\section*{Relaxation of a density wave and a domain wall in a free-fermion chain}

Spinless fermions on a chain with lattice spacing $a$ and hopping energy $J>0$ have the Hamiltonian
\begin{equation}\label{eq:H}
H=-J\sum_j\left(c_j^\dagger c_{j+1}+c_{j+1}^\dagger c_j\right).
\end{equation}
In the quenches treated here the chain starts with a definite occupation $\nu_j\in\{0,1\}$ of each site, the hopping is switched on at $t=0$, and the chain then evolves in isolation. It is infinite unless a number of sites $N$ is named, and the limit $N\to\infty$ is taken before that of long times. Wave numbers are measured in units of $1/a$, the density is $n_j=\langle c_j^\dagger c_j\rangle$, and the dimensionless time is $\tau=2Jt/\hbar$. Bessel functions of the first kind are written $\mathcal J_r$. For integer $r$ they obey
\begin{equation}\label{eq:gen}
e^{iz\cos k}=\sum_{r=-\infty}^{\infty}i^r\mathcal J_r(z)\,e^{irk},\qquad \mathcal J_{-r}=(-1)^r\mathcal J_r .
\end{equation}

\subsection*{Problem 1. Spins as fermions}

Let $S_j^{x,y,z}$ be dimensionless spin-$\frac12$ operators on an open chain. Show that the XX Hamiltonian
\begin{equation}\label{eq:XX}
H_{XX}=-2J\sum_j\left(S_j^xS_{j+1}^x+S_j^yS_{j+1}^y\right)
\end{equation}
is equivalent to \eqref{eq:H}, and translate the N\'eel state and a magnetic domain wall into occupations.

\paragraph{Solution.}
With $S^\pm=S^x\pm iS^y$, each bond contributes $-J(S_j^+S_{j+1}^-+S_j^-S_{j+1}^+)$. The Jordan--Wigner transformation defines
\begin{equation}
c_j=\Big[\prod_{l<j}(-2S_l^z)\Big]S_j^-,\qquad c_j^\dagger c_j=S_j^z+\tfrac12 .
\end{equation}
Each factor $-2S_l^z$ squares to one and anticommutes with $S_l^\pm$, so the $c_j$ obey the fermionic anticommutation relations. In a product of neighbouring operators the strings cancel up to one factor:
\begin{equation}
c_j^\dagger c_{j+1}=S_j^+(-2S_j^z)S_{j+1}^-=S_j^+S_{j+1}^- .
\end{equation}
The last step holds because $S_j^+$ annihilates an up spin and $-2S_j^z=1$ on a down spin. Adding the adjoint and summing over bonds turns \eqref{eq:XX} into \eqref{eq:H}.

An up spin is an occupied site, and $\langle S_j^z\rangle=n_j-\frac12$. The N\'eel state $\uparrow\downarrow\uparrow\downarrow\cdots$ is the density wave of alternately filled and empty sites, and the wall $\cdots\uparrow\uparrow\downarrow\downarrow\cdots$ is a filled half-line next to an empty one.

\subsection*{Problem 2. The propagator}

Solve the Heisenberg equations, and express the correlation matrix $C_{jl}=\langle c_j^\dagger c_l\rangle$ and the density through the initial occupations.

\paragraph{Solution.}
The equations of motion are linear,
\begin{equation}
i\hbar\,\dot c_j=[c_j,H]=-J\,(c_{j-1}+c_{j+1}).
\end{equation}
A plane wave $e^{ikj}$ has the energy and group velocity
\begin{equation}\label{eq:band}
\varepsilon(k)=-2J\cos k,\qquad \frac a\hbar\frac{d\varepsilon}{dk}=v\sin k,\qquad v=\frac{2Ja}{\hbar},
\end{equation}
and acquires the phase factor $e^{-i\varepsilon t/\hbar}=e^{i\tau\cos k}$. Superposing the plane waves and using \eqref{eq:gen} gives $c_j(t)=\sum_mG_{j-m}\,c_m(0)$ with
\begin{equation}\label{eq:G}
G_r=\int_{-\pi}^{\pi}\frac{dk}{2\pi}\,e^{ikr+i\tau\cos k}=i^r\mathcal J_r(\tau).
\end{equation}
The initial state has $C_{jl}(0)=\nu_j\delta_{jl}$, so
\begin{equation}\label{eq:C}
C_{jl}(t)=i^{\,l-j}\sum_m\mathcal J_{j-m}(\tau)\,\mathcal J_{l-m}(\tau)\,\nu_m .
\end{equation}
On the diagonal this becomes
\begin{equation}\label{eq:n}
n_j(t)=\sum_rP_r\,\nu_{j-r},\qquad P_r=\mathcal J_r^2(\tau).
\end{equation}
The density is the initial pattern convolved with $P_r=P_{-r}$, the probability that a single particle has moved by $r$ sites.

\subsection*{Problem 3. Spreading and the sudden limit}

(a) Find the characteristic function $\chi(q)=\sum_rP_re^{iqr}$ and the mean square displacement. (b) Let the hopping be switched on as $f(t)J$, with $0\le f\le1$ during a ramp $0<t<t_s$ and $f=1$ afterwards. Find a condition under which the ramp leaves the densities nearly unchanged.

\paragraph{Solution.}
(a) Multiplying $G_r$ by $e^{iqr}$ replaces $\cos k$ by $\cos(k-q)$ in \eqref{eq:G}. Parseval's theorem then gives
\begin{equation}\label{eq:chi}
\chi(q)=\int_{-\pi}^{\pi}\frac{dk}{2\pi}\,e^{i\tau[\cos(k-q)-\cos k]}=\mathcal J_0\!\left(2\tau\sin\frac q2\right),
\end{equation}
where we used $\cos(k-q)-\cos k=2\sin(q/2)\sin(k-q/2)$ and shifted the periodic integration variable. By \eqref{eq:n}, a Fourier component of the initial density with wave number $q$ is multiplied by $\chi(q)$. The expansion $\chi=1-\tau^2q^2/4+O(q^4)$ yields
\begin{equation}\label{eq:mom}
\sum_rP_r=1,\qquad \sum_rr^2P_r=\frac{\tau^2}{2}.
\end{equation}
The spreading is ballistic, with root mean square displacement $vt/\sqrt2$.

(b) The Hamiltonians $f(t)H$ at different times commute, so the evolution operator is $\exp[-(i/\hbar)H\int_0^tf\,dt']$. All results for the instantaneous quench therefore hold with $t$ replaced by $\int_0^tf\,dt'$, which after the ramp is a shift of the time origin. From \eqref{eq:n} and \eqref{eq:mom},
\begin{equation}
|n_j-\nu_j|\le\sum_{r\ne0}P_r\le\sum_rr^2P_r=\frac{\tau^2}{2}.
\end{equation}
During the ramp $\tau\le2Jt_s/\hbar$, and hence
\begin{equation}\label{eq:sudden}
|n_j-\nu_j|\le2\left(\frac{Jt_s}{\hbar}\right)^2 .
\end{equation}
The switching is sudden for every site if $t_s\ll\hbar/J$.

\subsection*{Problem 4. Decay of the density wave}

Let the even sites be filled and the odd sites empty. Find the imbalance $I=n_{\rm even}-n_{\rm odd}$ and its behaviour at short and long times.

\paragraph{Solution.}
The pattern $\nu_j=\frac12[1+(-1)^j]$ consists of the components $q=0$ and $q=\pi$. Since $\chi(0)=1$ and $\chi(\pi)=\mathcal J_0(2\tau)$,
\begin{equation}\label{eq:I}
n_j(t)=\frac12\left[1+(-1)^jI(t)\right],\qquad I(t)=\mathcal J_0\!\left(\frac{4Jt}{\hbar}\right).
\end{equation}
At short times $I=1-4J^2t^2/\hbar^2+O(t^4)$. The imbalance first vanishes at $4Jt/\hbar=z_0=2.405$. Because $\mathcal J_0'=-\mathcal J_1$, its first minimum lies at the first positive zero $z_1=3.832$ of $\mathcal J_1$, where $I=-0.403$: the odd sites then hold more particles than the even ones.

For long times we apply the method of stationary phase to
\begin{equation}
I=\int_{-\pi}^{\pi}\frac{dk}{2\pi}\,e^{2i\tau\cos k}.
\end{equation}
The phase is stationary at the band edges $k=0$ and $k=\pi$. Near $k=0$ it equals $2\tau-\tau k^2$ to second order, which contributes
\begin{equation}
e^{2i\tau}\int_{-\infty}^{\infty}\frac{dk}{2\pi}\,e^{-i\tau k^2}=\frac{e^{i(2\tau-\pi/4)}}{2\sqrt{\pi\tau}}.
\end{equation}
The point $k=\pi$ contributes the complex conjugate, so
\begin{equation}\label{eq:asym}
I(t)\simeq\sqrt{\frac{\hbar}{2\pi Jt}}\,\cos\!\left(\frac{4Jt}{\hbar}-\frac\pi4\right),\qquad t\gg\frac\hbar J .
\end{equation}
The angular frequency is the bandwidth $4J$ divided by $\hbar$. The envelope falls as $t^{-1/2}$ because the interval of wave numbers that stay in phase around each band edge shrinks as $\tau^{-1/2}$.

\subsection*{Problem 5. The generalized Gibbs ensemble}

The generalized Gibbs ensemble (GGE) is the state of largest entropy that has the same mean mode occupations as the initial state. Construct it for the density wave, and show that every finite block of sites relaxes to it.

\paragraph{Solution.}
On a periodic fermion chain with even $N$, the modes $d_k=N^{-1/2}\sum_je^{-ikj}c_j$ give $H=\sum_k\varepsilon(k)d_k^\dagger d_k$, so each $n_k=\langle d_k^\dagger d_k\rangle$ is conserved. Maximizing the entropy with one Lagrange multiplier per mode gives
\begin{equation}
\rho_{\rm GGE}\propto\exp\Big(-\sum_k\lambda_kd_k^\dagger d_k\Big),\qquad n_k=\frac1{e^{\lambda_k}+1}.
\end{equation}
Initially $\langle d_k^\dagger d_{k'}\rangle=N^{-1}\sum_je^{i(k-k')j}\nu_j$, and each $d_k$ evolves with the factor $e^{i\tau\cos k}$. With wave numbers taken modulo $2\pi$, the density wave therefore has
\begin{equation}\label{eq:modes}
\langle d_k^\dagger d_{k'}\rangle=\tfrac12\,\delta_{k',k}+\tfrac12\,e^{-2i\tau\cos k}\,\delta_{k',k+\pi}.
\end{equation}
Thus $n_k=\frac12$ and $\lambda_k=0$ for all $k$. The GGE is proportional to the identity, which is the Gibbs state at infinite temperature, and its correlation matrix is $\frac12\delta_{jl}$.

On the infinite chain, insert $\nu_m=\frac12[1+(-1)^m]$ into \eqref{eq:C}. The uniform part gives $\frac12\delta_{jl}$ because the propagator is unitary. In the alternating part we use $\mathcal J_{j-m}=(-1)^{j-m}\mathcal J_{m-j}$ and the addition theorem $\sum_m\mathcal J_{m-j}(\tau)\mathcal J_{l-m}(\tau)=\mathcal J_{l-j}(2\tau)$, which follows from squaring \eqref{eq:gen}. The result is
\begin{equation}\label{eq:Cneel}
C_{jl}(t)=\tfrac12\,\delta_{jl}+\tfrac12(-1)^j\,i^{\,l-j}\mathcal J_{l-j}(2\tau).
\end{equation}
At fixed $l-j$, stationary phase applied to \eqref{eq:G} shows that the second term is $O(t^{-1/2})$.

The state remains a Slater determinant, so Wick's theorem expresses every number-conserving observable of a finite block as a polynomial in the $C_{jl}$ of that block. Observables that change the particle number have zero mean both in this state and in the GGE. All expectation values in the block thus tend to their GGE values. For two different spins, Wick's theorem gives
\begin{equation}\label{eq:zz}
\langle S_j^zS_l^z\rangle-\langle S_j^z\rangle\langle S_l^z\rangle=-|C_{jl}|^2=-\tfrac14\,\mathcal J_{l-j}^2(2\tau).
\end{equation}
The chain as a whole stays in a pure state. The coherences between $k$ and $k+\pi$ in \eqref{eq:modes} keep the modulus $\frac12$, and they disappear from local observables by dephasing in the sum over $k$.

\subsection*{Problem 6. The domain wall at finite time}

Let the sites $j\le0$ be filled and the sites $j\ge1$ empty. Find the density, the number $N_R$ of particles in the right half, and the current through the wall.

\paragraph{Solution.}
In \eqref{eq:n} the factor $\nu_{j-r}$ equals one for $r\ge j$ and zero otherwise, so
\begin{equation}\label{eq:wall}
n_j(t)=\sum_{r\ge j}\mathcal J_r^2(\tau).
\end{equation}
Normalization and $P_r=P_{-r}$ imply $n_j+n_{1-j}=1$. The profile is antisymmetric about density $\frac12$ at the midpoint of sites $0$ and $1$, and we accordingly define the position as $x=(j-\frac12)a$.

In $N_R=\sum_{j\ge1}n_j$ each $P_r$ with $r\ge1$ occurs $r$ times, so $N_R=\sum_{r\ge1}r\mathcal J_r^2$. The recurrences $2\mathcal J_r'=\mathcal J_{r-1}-\mathcal J_{r+1}$ and $2r\mathcal J_r=\tau(\mathcal J_{r-1}+\mathcal J_{r+1})$ turn its derivative into a telescoping sum:
\begin{equation}\label{eq:rate}
\frac{dN_R}{d\tau}=\frac\tau2\sum_{r\ge1}\left(\mathcal J_{r-1}^2-\mathcal J_{r+1}^2\right)=\frac\tau2\left[\mathcal J_0^2(\tau)+\mathcal J_1^2(\tau)\right].
\end{equation}
The integral that vanishes at $\tau=0$ is
\begin{equation}\label{eq:NR}
N_R=\frac{\tau^2}2\left(\mathcal J_0^2+\mathcal J_1^2\right)-\frac\tau2\,\mathcal J_0\mathcal J_1 ,
\end{equation}
as differentiation with $\mathcal J_0'=-\mathcal J_1$ and $\mathcal J_1'=\mathcal J_0-\mathcal J_1/\tau$ confirms. At large $\tau$, stationary phase gives $\mathcal J_0$ and $\mathcal J_1$ as $\sqrt{2/(\pi\tau)}$ times the cosine and the sine of $\tau-\pi/4$. The right side of \eqref{eq:rate} then tends to $1/\pi$, and the particle current approaches a constant:
\begin{equation}\label{eq:current}
\frac{dN_R}{dt}\to\frac{2J}{\pi\hbar}.
\end{equation}

\subsection*{Problem 7. The light cone}

(a) Find the limit of the wall profile for $t\to\infty$ at fixed $\xi=x/(vt)$. (b) Bound the density ahead of the front at finite time.

\paragraph{Solution.}
(a) According to \eqref{eq:wall}, $n_j$ is the probability that the scaled displacement $u=r/\tau$ is at least $j/\tau$, and $j/\tau\to\xi$ in the limit considered. By \eqref{eq:chi}, the characteristic function of $u$ is
\begin{equation}
\chi(s/\tau)=\mathcal J_0\!\left(2\tau\sin\frac s{2\tau}\right)\to\mathcal J_0(s)=\int_{-\pi}^{\pi}\frac{dk}{2\pi}\,e^{is\sin k}.
\end{equation}
The limit is the characteristic function of $u=\sin k$ with $k$ uniformly distributed, that is, of the group velocity \eqref{eq:band} in units of $v$. This variable has the probability density $1/(\pi\sqrt{1-u^2})$ on $|u|<1$ and a continuous distribution function. L\'evy's continuity theorem therefore gives $n_j\to\int_\xi^1du/(\pi\sqrt{1-u^2})$ for $|\xi|<1$, or
\begin{equation}\label{eq:arccos}
n(x,t)=\frac1\pi\arccos\frac{\hbar x}{2Jta},\qquad |x|<vt=\frac{2Jat}{\hbar}.
\end{equation}
Outside this light cone the limit is $1$ for $x\le-vt$ and $0$ for $x\ge vt$. The particle number in the right half of the limiting profile is
\begin{equation}
\frac1a\int_0^{vt}n\,dx=\frac\tau\pi\int_0^1\arccos\xi\,d\xi=\frac\tau\pi ,
\end{equation}
in agreement with the current \eqref{eq:current}.

(b) At fixed $\tau$, $P_r$ falls faster than any exponential in $|r|$, so \eqref{eq:chi} extends to $q=-i\kappa$ with $\kappa>0$:
\begin{equation}
\sum_rP_re^{\kappa r}=\int_{-\pi}^{\pi}\frac{dk}{2\pi}\,e^{2\tau\sinh(\kappa/2)\cos k}\le e^{2\tau\sinh(\kappa/2)}.
\end{equation}
Since $e^{\kappa(r-j)}\ge1$ for every term of \eqref{eq:wall}, we have $n_j\le\exp[2\tau\sinh(\kappa/2)-\kappa j]$. For $j>\tau$ the exponent starts from zero with negative slope and has its minimum at $\cosh(\kappa/2)=j/\tau$. Hence
\begin{equation}\label{eq:tail}
\mathcal J_j^2(\tau)\le n_j\le\exp\left[-2j\,\mathrm{arcosh}\frac j\tau+2\sqrt{j^2-\tau^2}\right].
\end{equation}
Along any ray with fixed $j/\tau>1$ the density vanishes at least exponentially in time.

\subsection*{Problem 8. A chain with ends}

For an open chain with sites $j=1,\dots,N$ and even $N$, find the imbalance $I_N=(2/N)\sum_j(-1)^jn_j$ of the density wave and compare it with \eqref{eq:I}.

\paragraph{Solution.}
Let $A$ be the matrix with entries $1$ between neighbouring sites and $0$ elsewhere. Its eigenvectors are $\sin(k_pj)$ with $k_p=\pi p/(N+1)$, $p=1,\dots,N$, and its eigenvalues are $2\cos k_p$. The propagator is $G=e^{i\tau A/2}$. The diagonal matrix $\Lambda$ with entries $(-1)^j$ has zero trace and obeys $\Lambda A\Lambda=-A$, so that $\Lambda G\Lambda=G^\dagger$. The densities are the diagonal elements of $\frac12G(1+\Lambda)G^\dagger$, and therefore
\begin{equation}\label{eq:IN}
I_N=\frac1N\,\mathrm{Tr}\left(\Lambda G\Lambda G^\dagger\right)=\frac1N\,\mathrm{Tr}\,e^{-i\tau A}=\frac1N\sum_{p=1}^N\cos(2\tau\cos k_p).
\end{equation}
Extending the sum to $p=0,\dots,2N+1$ counts each term twice and adds $2\cos2\tau$ from $k=0$ and $k=\pi$. When \eqref{eq:gen} is inserted, the extended sum selects the orders that are multiples of $2N+2$. Solving for $I_N$ gives
\begin{equation}\label{eq:INb}
I_N=\mathcal J_0(2\tau)+\frac{\mathcal J_0(2\tau)-\cos2\tau}{N}+\frac{2(N+1)}N\sum_{m\ge1}(-1)^m\mathcal J_{2m(N+1)}(2\tau).
\end{equation}
The second term is at most $2/N$ in magnitude. By \eqref{eq:tail} with $\tau$ replaced by $2\tau$, the last sum is exponentially small in $N$ when $\tau/(N+1)$ is held fixed below one. A long chain thus follows \eqref{eq:I} to order $1/N$ at times up to a fixed fraction, less than one, of the traversal time
\begin{equation}\label{eq:tN}
t_N=\frac{(N+1)a}{v}=\frac{(N+1)\hbar}{2J}.
\end{equation}

\subsection*{Problem 9. An XX chain from atoms in a lattice}

Bosonic atoms with two internal states $\uparrow$ and $\downarrow$ occupy the lowest band of a one-dimensional optical lattice, with one atom per site. In the Hubbard model adopted here, an atom hops to a neighbouring site with amplitude $-w$. Two atoms on one site have the energy $U>0$ if their internal states differ and $U'>0$ if they agree. For $w\ll U,U'$, find the spin Hamiltonian to second order in $w$ and the condition under which it is \eqref{eq:XX}.

\paragraph{Solution.}
At second order each bond contributes separately, through intermediate states with both of its atoms on one site. The states $|{\uparrow\downarrow}\rangle$ and $|{\downarrow\uparrow}\rangle$ are each connected by the matrix element $-w$ to the same two intermediate states of energy $U$. All four elements of the effective Hamiltonian in this pair of states are therefore $-2w^2/U$. The state $|{\uparrow\uparrow}\rangle$ is connected to two intermediate states of energy $U'$ by $-\sqrt2\,w$, where $\sqrt2$ is the Bose factor. It shifts by $-4w^2/U'$, and so does $|{\downarrow\downarrow}\rangle$. Up to a constant, these elements are those of
\begin{equation}
H_{\rm bond}=-2J\left(S_j^xS_{j+1}^x+S_j^yS_{j+1}^y\right)+J_zS_j^zS_{j+1}^z
\end{equation}
with
\begin{equation}\label{eq:super}
J=\frac{2w^2}{U},\qquad J_z=\frac{4w^2}{U}-\frac{8w^2}{U'}.
\end{equation}
For $U'=2U$ the coupling $J_z$ vanishes and the chain is \eqref{eq:XX}. The hopping $J$ of the fermions is the amplitude for two neighbouring atoms to exchange their internal states.

\subsection*{Problem 10. The N\'eel state of a lithium chain}

Apply the model of Problem 9 to $^7$Li atoms of mass $M=7.016$~amu in the potential $V_0\sin^2(\pi x/a)$. The assumed parameters are $a=500$~nm, $V_0=10\,E_R$ with $E_R=\pi^2\hbar^2/(2Ma^2)$, and $U/h=10$~kHz with $U'=2U$. The exchange is switched on in an assumed time $t_s=0.2$~ms. Take the XX model to hold throughout the ramp, and count time from the shifted origin of Problem 3. All results are those of this model.

(a) Find $J$ and check that the quench is sudden. (b) Describe a domain wall after $20$~ms. (c) Find the relaxation of the N\'eel state, for the infinite chain and for $N=40$ atoms.

\paragraph{Solution.}
(a) The recoil energy is $E_R/h=28.4$~kHz. In the basis of plane waves $e^{i(k+2\pi p)x/a}$ with integer $p$, the one-atom Hamiltonian has the diagonal elements $E_R(2p+k/\pi)^2+V_0/2$ and the elements $-V_0/4$ between neighbouring $p$. We diagonalize it for $|p|\le7$ at $k=0$ and $k=\pi$, and identify the width of the lowest band with the width $4w$ of the Hubbard band $-2w\cos k$. This gives $w/h=546$~Hz and $w/U=0.0546$. The gap to the second band, divided by $h$, is $130$~kHz, more than five times $U'/h$. Equations \eqref{eq:super} and \eqref{eq:band} yield
\begin{equation}
J/h=59.5\ \mathrm{Hz},\qquad \hbar/J=2.67\ \mathrm{ms},\qquad v=0.374\ \mathrm{mm/s}.
\end{equation}
The ramp has $Jt_s/\hbar=0.075$, and by \eqref{eq:sudden} no $\langle S_j^z\rangle$ changes during it by more than about $0.011$.

(b) With the up spins on the left of an infinite chain, \eqref{eq:arccos} gives the long-time magnetization $\langle S^z\rangle=-\pi^{-1}\arcsin[x/(vt)]$ inside the light cone. At $t=20$~ms the cone extends $\tau=15.0$ lattice spacings to each side. At site $j=8$ the limiting profile gives $\langle S^z\rangle=-0.167$, and the sum \eqref{eq:wall} gives $-0.156$. By \eqref{eq:NR} the right half contains on average $4.77$ up spins, compared with $\tau/\pi=4.76$ from the limiting profile.

(c) With the up spins on the even sites, Problem 1 and \eqref{eq:I} give
\begin{equation}
\langle S_j^z(t)\rangle=\frac{(-1)^j}{2}\,I(t),\qquad I(t)=\mathcal J_0\!\left(\frac{8w^2t}{\hbar U}\right).
\end{equation}
The staggered magnetization $I/2$ first vanishes at $t=z_0\hbar/(4J)=1.61$~ms. It reaches its first minimum, $-0.201$, at $t=z_1\hbar/(4J)=2.56$~ms, when the N\'eel pattern is reversed. At long times it oscillates with the period $h/(4J)=4.20$~ms. The table lists $I$, the envelope $\sqrt{\hbar/(2\pi Jt)}$ of \eqref{eq:asym}, and $I_N$ from \eqref{eq:IN}.

\begin{center}
\begin{tabular}{ccccc}
\hline
$t$ (ms) & $4Jt/\hbar$ & $I$ & envelope & $I_N$\\
\hline
1 & $1.50$ & $0.514$ & $0.652$ & $0.525$\\
2 & $2.99$ & $-0.258$ & $0.461$ & $-0.239$\\
5 & $7.48$ & $0.269$ & $0.292$ & $0.266$\\
10 & $15.0$ & $-0.007$ & $0.206$ & $0.011$\\
20 & $29.9$ & $-0.095$ & $0.146$ & $-0.099$\\
\hline
\end{tabular}
\end{center}

All listed times lie below the traversal time \eqref{eq:tN}, $t_N=54.8$~ms, and at each of them $I_N$ differs from $I$ by less than $2/N$, in accord with \eqref{eq:INb}.

At the first zero of the magnetization the chain has not yet reached the GGE: by \eqref{eq:zz}, neighbouring spins then have the correlation $-\frac14\mathcal J_1^2(z_0)=-0.0674$, whereas the GGE value is zero. In the infinite chain the envelope of $I$ falls to $1/10$ at $t=50\hbar/(\pi J)=42.5$~ms. The staggered magnetization decays with an envelope proportional to $t^{-1/2}$, the connected $S^z$ correlations at fixed distance decay with one proportional to $t^{-1}$, and every finite block of the lithium chain tends to the fully mixed state of the GGE with $n_k=\frac12$.

The imbalance swings about its GGE value of zero with a slowly shrinking amplitude, as the figure shows for the infinite lithium chain with $J/h=59.5$ Hz. The exact result \eqref{eq:I} is drawn together with the long-time form \eqref{eq:asym} and its envelopes $\pm\sqrt{\hbar/(2\pi Jt)}$. Although derived for $t\gg\hbar/J$, the long-time form already follows the exact curve closely from the first zero at $1.61$ ms onward.

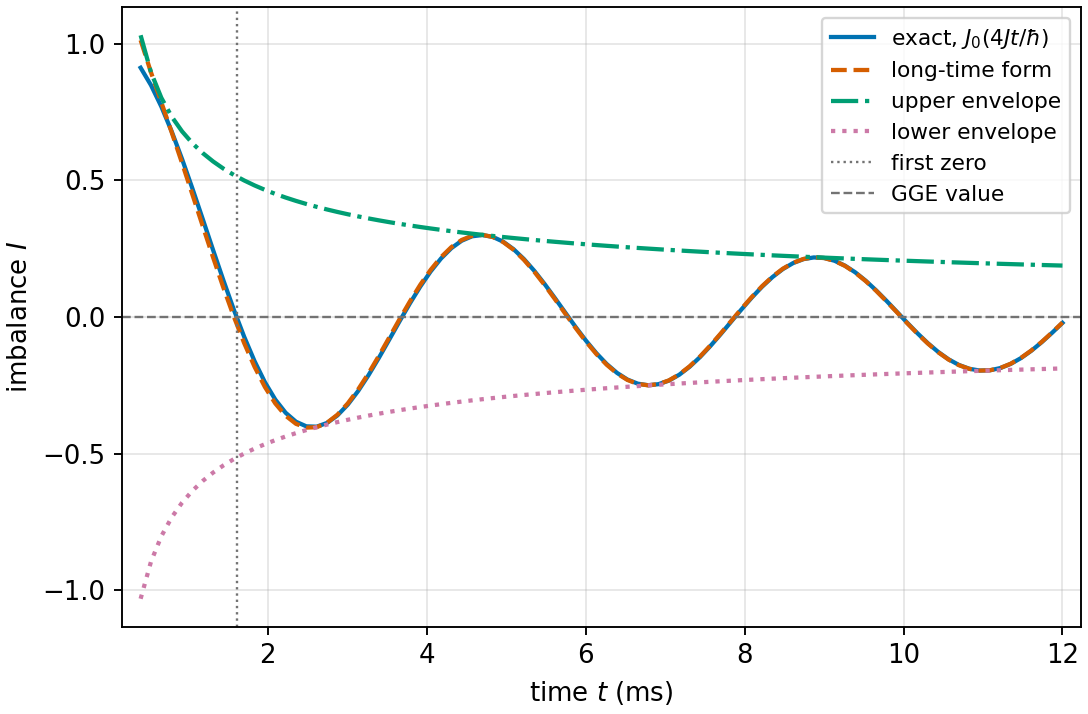

